\section*{Normal ordering of the three-body term and the xTC Hamiltonian}

\textbf{Problem.} A Jastrow similarity transformation adds a three-body term $\hat W=-\hat L$ to the electronic Hamiltonian. (a) Derive this term. (b) Bring it to normal order with respect to a determinant $\Phi$. (c) Drop its normal-ordered three-body part and write the remainder as corrections to the zero-, one- and two-body integrals; this defines the xTC Hamiltonian. (d) Find the matrix elements that are preserved. (e) Evaluate the corrections for a jellium cell of 14 electrons at $r_s=2$.

\subsection*{Premises and conventions}

Hartree atomic units are used. The labels $\mu,\nu,\lambda$ run over the $N$ electrons, and
\begin{equation}
H=E_c+\sum_\mu\Bigl[-\tfrac12\nabla_\mu^2+V_{\rm ext}(\mathbf r_\mu)\Bigr]+\sum_{\mu<\nu}V_{\mu\nu},
\qquad \tau=\sum_{\mu<\nu}u_{\mu\nu}.
\end{equation}
Here $E_c$ is a constant and the potentials are multiplicative. The correlator $u_{\mu\nu}=u(\mathbf r_\mu,\mathbf r_\nu)$ is real, symmetric and independent of spin; its gradient is bounded and its Laplacian has finite matrix elements.

Operators are represented in a finite set of orthonormal spin orbitals, the same for bra and ket. The reference $\Phi$ is a single determinant of $N$ of them. Indices $i,j,k$ denote occupied, $a,b,c$ unoccupied and $p,q,m,r,s,n$ arbitrary spin orbitals, and sums over them are unrestricted. In the plain integral $\langle pqm|w|rsn\rangle$, electron 1 occupies $p$ and $r$, electron 2 occupies $q$ and $s$, and electron 3 occupies $m$ and $n$.

\subsection*{(a) The three-body term}

The function $\tau$ commutes with the potentials, and the product rule gives $e^{-\tau}\nabla_\mu e^{\tau}=\nabla_\mu+(\nabla_\mu\tau)$. Applying this relation twice yields
\begin{equation}
\bar H\equiv e^{-\tau}He^{\tau}=H-\sum_\mu\Bigl[\tfrac12(\nabla_\mu^2\tau)+(\nabla_\mu\tau)\cdot\nabla_\mu+\tfrac12|\nabla_\mu\tau|^2\Bigr].
\end{equation}
Insert $\nabla_\mu\tau=\sum_{\nu\ne\mu}\nabla_\mu u_{\mu\nu}$. The first two terms in the bracket become sums over pairs. The square becomes a double sum over $\nu$ and $\lambda$, whose terms with $\nu=\lambda$ involve two electrons and whose other terms involve three. In the latter each unordered pair $\nu,\lambda$ occurs twice, which cancels the factor $\tfrac12$. Hence
\begin{equation}
\bar H=H-\sum_{\mu<\nu}K_{\mu\nu}-\sum_{\mu<\nu<\lambda}L_{\mu\nu\lambda},
\end{equation}
\begin{align}
K_{12}&=\sum_{\mu=1}^{2}\Bigl[\tfrac12(\nabla_\mu^2u_{12})+\tfrac12|\nabla_\mu u_{12}|^2+(\nabla_\mu u_{12})\cdot\nabla_\mu\Bigr],\\
L_{123}&=\nabla_1u_{12}\cdot\nabla_1u_{13}+\nabla_2u_{21}\cdot\nabla_2u_{23}+\nabla_3u_{31}\cdot\nabla_3u_{32}.\label{eq:L}
\end{align}

Put $w=-L_{123}$ and define the antisymmetrised integrals
\begin{align}
U_{pq,rs}&=\langle pq|V_{12}-K_{12}|rs\rangle-\langle pq|V_{12}-K_{12}|sr\rangle,\\
W_{pqm,rsn}&=\sum_{P}\operatorname{sgn}(P)\,\langle pqm|w|P(rsn)\rangle,\label{eq:Wdef}
\end{align}
where $P$ runs over the six permutations of the ket indices. By construction $W$ is antisymmetric in its ket indices. Since $w$ is symmetric in the electron labels, a permutation of the bra indices can be transferred to the ket, so $W$ is antisymmetric in the bra indices too. With $h_{pr}$ the integrals of the one-electron part of $H$,
\begin{align}
\bar H&=E_c+\sum_{pr}h_{pr}a_p^\dagger a_r+\tfrac14\sum_{pqrs}U_{pq,rs}a_p^\dagger a_q^\dagger a_sa_r+\hat W,\\
\hat W&=\tfrac1{36}\sum_{pqmrsn}W_{pqm,rsn}\,a_p^\dagger a_q^\dagger a_m^\dagger a_na_sa_r.\label{eq:Wop}
\end{align}
One factor $1/3!$ in \eqref{eq:Wop} counts each triple of electrons once; the other compensates for the six equal contributions of the permutations in \eqref{eq:Wdef}.

\subsection*{(b) Normal ordering}

The operators $a_a$ and $a_i^\dagger$ annihilate $\Phi$ and are called quasiparticle annihilators; their adjoints $a_a^\dagger$ and $a_i$ are quasiparticle creators. Braces denote normal order: all quasiparticle creators are moved to the left, with the sign of the permutation. For a single determinant, Wick's theorem writes a product of operators as its normal-ordered form plus the normal-ordered forms with all possible contractions. In \eqref{eq:Wop} every $a^\dagger$ stands to the left of every $a$, so the contraction needed is
\begin{equation}
\langle\Phi|a_p^\dagger a_r|\Phi\rangle=\sum_i\delta_{pi}\delta_{ri}.
\end{equation}
Each contraction therefore sets a bra index equal to a ket index and sums it over the occupied orbitals.

To form $x$ contractions in \eqref{eq:Wop}, choose $x$ of the three $a^\dagger$, choose $x$ of the three $a$, and pair them. The number of ways is
\begin{equation}
\binom3x^2x!=1,\ 9,\ 18,\ 6\qquad\text{for }x=0,1,2,3.
\end{equation}
All terms with the same $x$ are equal. To see this, reorder the $a^\dagger$ among themselves and the $a$ among themselves until the contracted pairs are nested: first $a_m^\dagger a_n$, then $a_q^\dagger a_s$, then $a_p^\dagger a_r$. The sign of this reordering is cancelled by the sign from the same permutation of the indices of $W$. A nested contraction carries a plus sign, because its two operators are adjacent once the inner pairs are removed.

The prefactors for one, two and three contractions are thus $9/36=1/4$, $18/36=1/2$ and $6/36=1/6$, and
\begin{equation}\label{eq:normal}
\hat W=W^{(0)}+\sum_{pr}W^{(1)}_{pr}\{a_p^\dagger a_r\}+\tfrac14\sum_{pqrs}W^{(2)}_{pq,rs}\{a_p^\dagger a_q^\dagger a_sa_r\}+\hat W_N,
\end{equation}
with
\begin{equation}\label{eq:parts}
W^{(2)}_{pq,rs}=\sum_iW_{pqi,rsi},\quad
W^{(1)}_{pr}=\tfrac12\sum_{ij}W_{pij,rij},\quad
W^{(0)}=\tfrac16\sum_{ijk}W_{ijk,ijk},
\end{equation}
\begin{equation}
\hat W_N=\tfrac1{36}\sum_{pqmrsn}W_{pqm,rsn}\{a_p^\dagger a_q^\dagger a_m^\dagger a_na_sa_r\}.
\end{equation}
Normal-ordered strings have zero expectation value in $\Phi$, so $W^{(0)}=\langle\Phi|\hat W|\Phi\rangle$. Comparison of the three sums in \eqref{eq:parts} gives the trace relations
\begin{equation}\label{eq:traces}
\sum_iW^{(2)}_{pi,ri}=2W^{(1)}_{pr},\qquad \sum_iW^{(1)}_{ii}=3W^{(0)}.
\end{equation}

\subsection*{(c) The xTC Hamiltonian}

Define $H_{\rm xTC}=\bar H-\hat W_N$. The retained part of $\hat W$ is to be written with ordinary operator products,
\begin{equation}\label{eq:ansatz}
\hat W-\hat W_N=\Delta E+\sum_{pr}\Delta h_{pr}a_p^\dagger a_r+\tfrac14\sum_{pqrs}\Delta U_{pq,rs}a_p^\dagger a_q^\dagger a_sa_r,
\end{equation}
where $\Delta U$ is antisymmetric in each index pair. Apply Wick's theorem to the right-hand side. The one-body string has one contraction. The two-body string has four single and two double contractions, which combine by the argument of part (b):
\begin{align}
\sum_{pr}\Delta h_{pr}a_p^\dagger a_r&=\sum_{pr}\Delta h_{pr}\{a_p^\dagger a_r\}+\sum_i\Delta h_{ii},\\
\tfrac14\sum_{pqrs}\Delta U_{pq,rs}a_p^\dagger a_q^\dagger a_sa_r
&=\tfrac14\sum_{pqrs}\Delta U_{pq,rs}\{a_p^\dagger a_q^\dagger a_sa_r\}\notag\\
&\quad+\sum_{pri}\Delta U_{pi,ri}\{a_p^\dagger a_r\}+\tfrac12\sum_{ij}\Delta U_{ij,ij}.\label{eq:two}
\end{align}
Equating the coefficients of each rank with those in \eqref{eq:normal} gives three conditions:
\begin{align}
\Delta U_{pq,rs}&=W^{(2)}_{pq,rs},\\
\Delta h_{pr}+\sum_i\Delta U_{pi,ri}&=W^{(1)}_{pr},\\
\Delta E+\sum_i\Delta h_{ii}+\tfrac12\sum_{ij}\Delta U_{ij,ij}&=W^{(0)}.\label{eq:scalar}
\end{align}
The first fixes $\Delta U$. By \eqref{eq:traces} the sum in the second equals $2W^{(1)}_{pr}$, so $\Delta h_{pr}=-W^{(1)}_{pr}$. In the third the two sums are then $-3W^{(0)}$ and $+3W^{(0)}$, so $\Delta E=W^{(0)}$. Using \eqref{eq:traces} once more expresses each correction through the preceding one:
\begin{equation}\label{eq:result}
\boxed{\begin{aligned}
\Delta U_{pq,rs}&=\sum_iW_{pqi,rsi},\\
\Delta h_{pq}&=-\tfrac12\sum_i\Delta U_{pi,qi},\\
\Delta E&=-\tfrac13\sum_i\Delta h_{ii}.
\end{aligned}}
\end{equation}
The xTC Hamiltonian is therefore the two-body operator
\begin{equation}
H_{\rm xTC}=E_c+\Delta E+\sum_{pr}(h+\Delta h)_{pr}a_p^\dagger a_r+\tfrac14\sum_{pqrs}(U+\Delta U)_{pq,rs}a_p^\dagger a_q^\dagger a_sa_r,
\end{equation}
which depends on $\Phi$ through the sums over occupied orbitals. In terms of plain integrals, the six permutations in \eqref{eq:Wdef} split into two groups of three that differ by the exchange of $r$ and $s$:
\begin{align}
\Delta U_{pq,rs}&=Y_{pq,rs}-Y_{pq,sr},\notag\\
Y_{pq,rs}&=\sum_i\bigl[\langle pqi|w|rsi\rangle-\langle pqi|w|isr\rangle-\langle pqi|w|ris\rangle\bigr].\label{eq:Y}
\end{align}

\emph{Check of the signs.} Take $\hat W=\hat n_1\hat n_2\hat n_3$, a product of number operators of three occupied orbitals, for which $W_{123,123}=1$. Since $\{\hat n_i\}=\hat n_i-1$, the dropped part is $\hat W_N=(\hat n_1-1)(\hat n_2-1)(\hat n_3-1)$, and
\begin{equation}
\hat W-\hat W_N=\hat n_1\hat n_2+\hat n_2\hat n_3+\hat n_3\hat n_1-(\hat n_1+\hat n_2+\hat n_3)+1.
\end{equation}
Equation \eqref{eq:result} gives the same coefficients: $\Delta U_{12,12}=1$, $\Delta h_{11}=-\tfrac12(1+1)=-1$ and $\Delta E=-\tfrac13(-3)=1$.

\subsection*{(d) Preserved matrix elements}

A determinant $\Phi_\ell$ of excitation level $\ell$ contains $\ell$ holes and $\ell$ particles, that is, $2\ell$ quasiparticles. Each term of $\hat W_N$ consists of some number $y$ of quasiparticle creators standing to the left of $6-y$ quasiparticle annihilators. It gives zero on the ket $\Phi_\ell$ if $6-y>2\ell$, and zero on the bra $\Phi_{\ell'}$ if $y>2\ell'$. A nonzero element thus requires $6\le2\ell+2\ell'$, and
\begin{equation}\label{eq:rule}
\langle\Phi_{\ell'}|H_{\rm xTC}|\Phi_\ell\rangle=\langle\Phi_{\ell'}|\bar H|\Phi_\ell\rangle\qquad\text{for }\ell+\ell'\le2.
\end{equation}
This covers the reference energy, the couplings of the reference to singles and doubles in both directions, and the block between singles.

To write these elements out, normal-order the $h$ and $U$ terms as in \eqref{eq:two} and define $f_{pr}=h_{pr}+\sum_iU_{pi,ri}+W^{(1)}_{pr}$. With $\Phi_i^a=a_a^\dagger a_i\Phi$ and $\Phi_{ij}^{ab}=a_a^\dagger a_b^\dagger a_ja_i\Phi$, both $\mathcal H=\bar H$ and $\mathcal H=H_{\rm xTC}$ satisfy
\begin{gather}
\langle\Phi|\mathcal H|\Phi\rangle=E_c+\sum_ih_{ii}+\tfrac12\sum_{ij}U_{ij,ij}+W^{(0)},\\
\langle\Phi_i^a|\mathcal H|\Phi\rangle=f_{ai},\qquad\langle\Phi|\mathcal H|\Phi_i^a\rangle=f_{ia},\\
\langle\Phi_{ij}^{ab}|\mathcal H|\Phi\rangle=(U+\Delta U)_{ab,ij},\qquad
\langle\Phi|\mathcal H|\Phi_{ij}^{ab}\rangle=(U+\Delta U)_{ij,ab}.
\end{gather}

The two Hamiltonians begin to differ at $\ell+\ell'=3$. There all six operators of $\hat W_N$ are used to remove or create the quasiparticles of the ket and bra, and the 36 equal orderings cancel the prefactor. With $\Phi_{ijk}^{abc}=a_a^\dagger a_b^\dagger a_c^\dagger a_ka_ja_i\Phi$,
\begin{equation}\label{eq:lost}
\langle\Phi_{ijk}^{abc}|\hat W_N|\Phi\rangle=W_{abc,ijk},\qquad
\langle\Phi_{ij}^{ab}|\hat W_N|\Phi_k^c\rangle=W_{abk,ijc}.
\end{equation}
Parts (b) to (d) rest on orthonormal orbitals, a single-determinant reference and the antisymmetry of $W$. Neither hermiticity of $\bar H$ nor a Hartree--Fock condition on $\Phi$ was used.

\subsection*{(e) Jellium cell}

\textbf{Model.} Take a periodic cubic cell with a uniform neutralising background, volume $\Omega=\tfrac{4\pi}{3}r_s^3N$ and side $D=\Omega^{1/3}$. The spatial orbitals are $e^{i\mathbf k\cdot\mathbf r}/\sqrt\Omega$ with $\mathbf k=g\mathbf z$, $g=2\pi/D$ and integer vectors $\mathbf z$; the basis includes the shells $|\mathbf z|^2\le2$. In $\Phi$ the seven wave vectors $\mathbf k_\alpha$ with $\mathbf z=\mathbf 0,\pm\mathbf e_x,\pm\mathbf e_y,\pm\mathbf e_z$ are doubly occupied.

As a model correlator take the periodic sum of $-e^{-\kappa r}/(2\kappa)$, with an assumed $\kappa=1\,a_0^{-1}$. Its radial slope at $r=0$ is $\tfrac12$, the value in Kato's cusp condition for opposite spins. Its Fourier series is $u(\mathbf r)=\Omega^{-1}\sum_{\mathbf k}\tilde u(k)e^{i\mathbf k\cdot\mathbf r}$, with
\begin{equation}
\tilde u(k)=-\frac{2\pi}{\kappa k}\int_0^\infty r\,e^{-\kappa r}\sin kr\,dr=-\frac{4\pi}{(k^2+\kappa^2)^2}.
\end{equation}

\textbf{Three-body integrals.} Define the odd vector function $\mathbf v(\mathbf k)=\mathbf k\,\tilde u(k)/\Omega$, so that $\nabla u=i\sum_{\mathbf k}\mathbf v(\mathbf k)e^{i\mathbf k\cdot\mathbf r}$. The first term of \eqref{eq:L} contributes to $w$ the amount
\begin{equation}
-\nabla_1u_{12}\cdot\nabla_1u_{13}=\sum_{\mathbf k\mathbf k'}\mathbf v(\mathbf k)\cdot\mathbf v(\mathbf k')\,e^{i\mathbf k\cdot(\mathbf r_1-\mathbf r_2)+i\mathbf k'\cdot(\mathbf r_1-\mathbf r_3)}.
\end{equation}
Let $\mathbf q_\mu$ be the bra wave vector minus the ket wave vector of electron $\mu$. Integration selects $\mathbf k=-\mathbf q_2$, $\mathbf k'=-\mathbf q_3$ and $\mathbf q_1+\mathbf q_2+\mathbf q_3=\mathbf 0$. Adding the other two terms gives
\begin{equation}\label{eq:pw}
\langle pqm|w|rsn\rangle=\mathbf v(\mathbf q_1)\cdot\mathbf v(\mathbf q_2)+\mathbf v(\mathbf q_2)\cdot\mathbf v(\mathbf q_3)+\mathbf v(\mathbf q_3)\cdot\mathbf v(\mathbf q_1)
\end{equation}
if the transfers sum to zero and each electron keeps its spin; otherwise the integral vanishes. The contractions involve the sums
\begin{gather}
\mathbf G(\mathbf k)=\sum_\alpha\mathbf v(\mathbf k-\mathbf k_\alpha),\qquad
B(\mathbf k,\mathbf k')=\sum_\alpha\mathbf v(\mathbf k-\mathbf k_\alpha)\cdot\mathbf v(\mathbf k'-\mathbf k_\alpha),\notag\\
S=\sum_\alpha B(\mathbf k_\alpha,\mathbf k_\alpha).
\end{gather}

\textbf{Two-body correction.} Let $p,r$ have spin up and $q,s$ spin down, and put $\mathbf Q=\mathbf k_p-\mathbf k_r=\mathbf k_s-\mathbf k_q$. Then $Y_{pq,sr}$ vanishes by spin. The first term of \eqref{eq:Y} has transfers $(\mathbf Q,-\mathbf Q,\mathbf 0)$ for all $N$ occupied orbitals. The second has $(\mathbf k_p-\mathbf k_\alpha,-\mathbf Q,\mathbf k_\alpha-\mathbf k_r)$ with $i$ of spin up, and the third has $(\mathbf Q,\mathbf k_q-\mathbf k_\alpha,\mathbf k_\alpha-\mathbf k_s)$ with $i$ of spin down. Equation \eqref{eq:pw} gives
\begin{align}
\Delta U_{pq,rs}={}&-N|\mathbf v(\mathbf Q)|^2+B(\mathbf k_p,\mathbf k_r)+B(\mathbf k_q,\mathbf k_s)\notag\\
&+\mathbf v(\mathbf Q)\cdot\bigl[\mathbf G(\mathbf k_p)-\mathbf G(\mathbf k_r)-\mathbf G(\mathbf k_q)+\mathbf G(\mathbf k_s)\bigr].\label{eq:dUpw}
\end{align}

\textbf{One-body and constant corrections.} Conservation of momentum and spin makes $\Delta h$ diagonal, with $\Delta h(\mathbf k)=-\tfrac12\sum_{ij}W_{pij,pij}$ for an orbital $p$ of wave vector $\mathbf k$. The identity permutation contributes nothing, because $\mathbf v(\mathbf 0)=\mathbf 0$. A transposition has transfers $(\mathbf q,-\mathbf q,\mathbf 0)$ and a negative sign, so it adds $|\mathbf v(\mathbf q)|^2$ when the exchanged orbitals have equal spins. Exchanging $i$ with $j$ thus gives $2S$, and exchanging $p$ with $i$ or with $j$ gives $NB(\mathbf k,\mathbf k)$ each.

The two cyclic permutations require three equal spins. Up to order and relabelling, their transfers are $(\mathbf k-\mathbf k_\alpha,\mathbf k_\alpha-\mathbf k_\beta,\mathbf k_\beta-\mathbf k)$. Each sums to $2C(\mathbf k)-|\mathbf G(\mathbf k)|^2$, where $C(\mathbf k)=\sum_\alpha\mathbf v(\mathbf k-\mathbf k_\alpha)\cdot\mathbf G(\mathbf k_\alpha)$. Therefore
\begin{equation}
\Delta h(\mathbf k)=-S-NB(\mathbf k,\mathbf k)-2C(\mathbf k)+|\mathbf G(\mathbf k)|^2.
\end{equation}
Oddness of $\mathbf v$ implies $\sum_\beta C(\mathbf k_\beta)=-\sum_\alpha|\mathbf G(\mathbf k_\alpha)|^2$. Summing over both spins in \eqref{eq:result} then gives
\begin{equation}
\Delta E=-\tfrac23\sum_\beta\Delta h(\mathbf k_\beta)=NS-2\sum_\alpha|\mathbf G(\mathbf k_\alpha)|^2.
\end{equation}

\textbf{Shell sums.} Write $\mathbf v(g\mathbf z)=c_\xi\mathbf z$ with $\xi=|\mathbf z|^2$ and
\begin{equation}
c_\xi=-\frac{4\pi g}{\Omega\,(\xi g^2+\kappa^2)^2}.
\end{equation}
Seen from $\mathbf k=\mathbf 0$, the other six occupied points have $\xi=1$, so $B(\mathbf 0,\mathbf 0)=6c_1^2$ and $\mathbf G=\mathbf 0$. Seen from $\mathbf k=g\mathbf e_x$, the nonzero differences in units of $g$ are $\mathbf e_x$, $2\mathbf e_x$, $\mathbf e_x\pm\mathbf e_y$ and $\mathbf e_x\pm\mathbf e_z$. Hence $B(\mathbf k,\mathbf k)=c_1^2+8c_2^2+4c_4^2$ and $\mathbf G=\eta\,\mathbf e_x$, with $\eta=c_1+4c_2+2c_4$. Cubic symmetry supplies the other points, and it follows that $C(\mathbf 0)=-6c_1\eta$ and $C(g\mathbf e_x)=-(4c_2+2c_4)\eta$. Thus
\begin{align}
S&=12c_1^2+48c_2^2+24c_4^2,\\
\Delta h(\mathbf 0)&=-S-6Nc_1^2+12c_1\eta,\\
\Delta h(g\mathbf e_x)&=-S-N(c_1^2+8c_2^2+4c_4^2)+2\eta(4c_2+2c_4)+\eta^2,\\
\Delta E&=NS-12\eta^2.
\end{align}

For a preserved coupling, excite the pair $i,j$ at $\mathbf k=\mathbf 0$ to $a$ at $g(1,1,0)$ with spin up and $b$ at $-g(1,1,0)$ with spin down. The differences $(\mathbf k_a-\mathbf k_\alpha)/g$ are $(1,1,0)$, $(0,1,0)$, $(1,0,0)$, $(2,1,0)$, $(1,2,0)$ and $(1,1,\pm1)$. They give $\mathbf G(\mathbf k_a)=-\mathbf G(\mathbf k_b)=(c_1+c_2+2c_3+3c_5)(1,1,0)$ and $B(\mathbf k_a,\mathbf 0)=B(\mathbf k_b,\mathbf 0)=2c_1c_3+4c_1c_5$. By \eqref{eq:dUpw},
\begin{equation}
\Delta U_{ab,ij}=-2Nc_2^2+4c_2(c_1+c_2+2c_3+3c_5)+4c_1c_3+8c_1c_5.
\end{equation}

For a dropped coupling, take $i,j,k$ at $\mathbf z=\mathbf e_x,-\mathbf e_x,\mathbf 0$ and $a,b,c$ at $\mathbf z=(1,1,0),(-1,0,1),(0,-1,-1)$, with spins up, up, down in both sets. Two permutations conserve the spins. In units of $g$, the direct one has $\mathbf q_1=(0,1,0)$ and $\mathbf q_2=(0,0,1)$, the exchanged one has $\mathbf q_1=(2,1,0)$ and $\mathbf q_2=(-2,0,1)$, and both have $\mathbf q_3=(0,-1,-1)$. By \eqref{eq:pw},
\begin{equation}
W_{abc,ijk}=-2c_1c_2+4c_5^2+2c_2c_5.
\end{equation}

\textbf{Numbers.} For $N=14$ and $r_s=2$ the cell has $\Omega=469.1\,a_0^3$, $D=7.770\,a_0$ and $g=0.8086\,a_0^{-1}$. In units of $a_0^{-1}$, the coefficients are $c_1=-0.007919$, $c_2=-0.004067$, $c_3=-0.002469$, $c_4=-0.001657$ and $c_5=-0.001188$, and $\eta=-0.02750$. The results for this model correlator, in millihartree, are:

\begin{center}
\begin{tabular}{lr}
Quantity & Value in $\mathrm mE_h$\\ \hline
$\Delta h(\mathbf 0)$ & $-4.266$\\
$\Delta h(g\mathbf e_x)$ & $-2.663$\\
$\sum_i\Delta h_{ii}=2\Delta h(\mathbf 0)+12\Delta h(g\mathbf e_x)$ & $-40.49$\\
$\Delta E$ & $13.50$\\
$\Delta U_{ab,ij}$, preserved & $0.0237$\\
$W_{abc,ijk}$, dropped & $-0.0491$
\end{tabular}
\end{center}

The constant, one-body and two-body corrections enter the reference energy through \eqref{eq:scalar} as
\begin{equation}
\bigl(13.50-40.49+40.49\bigr)\,\mathrm mE_h=13.50\,\mathrm mE_h=\langle\Phi|\hat W|\Phi\rangle.
\end{equation}
Keeping $\Delta U$ without $\Delta h$ and $\Delta E$ would count this energy three times and put the reference energy too high by $26.99\,\mathrm mE_h$. With all three corrections, \eqref{eq:rule} holds: $H_{\rm xTC}$ has the reference energy of $\bar H$ and the same three-body contribution of $0.0237\,\mathrm mE_h$ to the chosen double excitation. By \eqref{eq:lost}, the coupling to the chosen triple excitation is $-0.0491\,\mathrm mE_h$ in $\bar H$ and zero in $H_{\rm xTC}$.

The corrections and the dropped coupling all shrink as the cell expands, as the plot of their magnitudes against $r_s$ at fixed $N=14$ and $\kappa=1\,a_0^{-1}$ shows. Over this range $\Delta E$ stays positive and both $\Delta h$ stay negative, while the two chosen couplings lie more than an order of magnitude below them. Near $r_s=2$ the dropped element $W_{abc,ijk}$ is larger in magnitude than the preserved $\Delta U_{ab,ij}$: xTC selects matrix elements by excitation level, not by size.

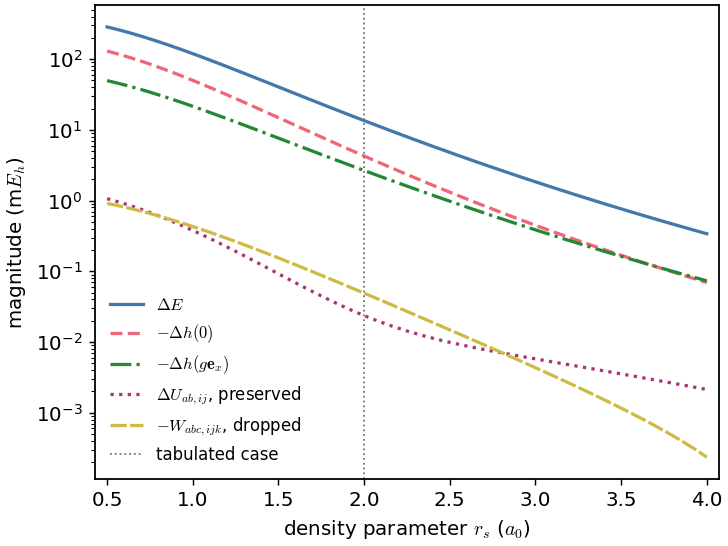

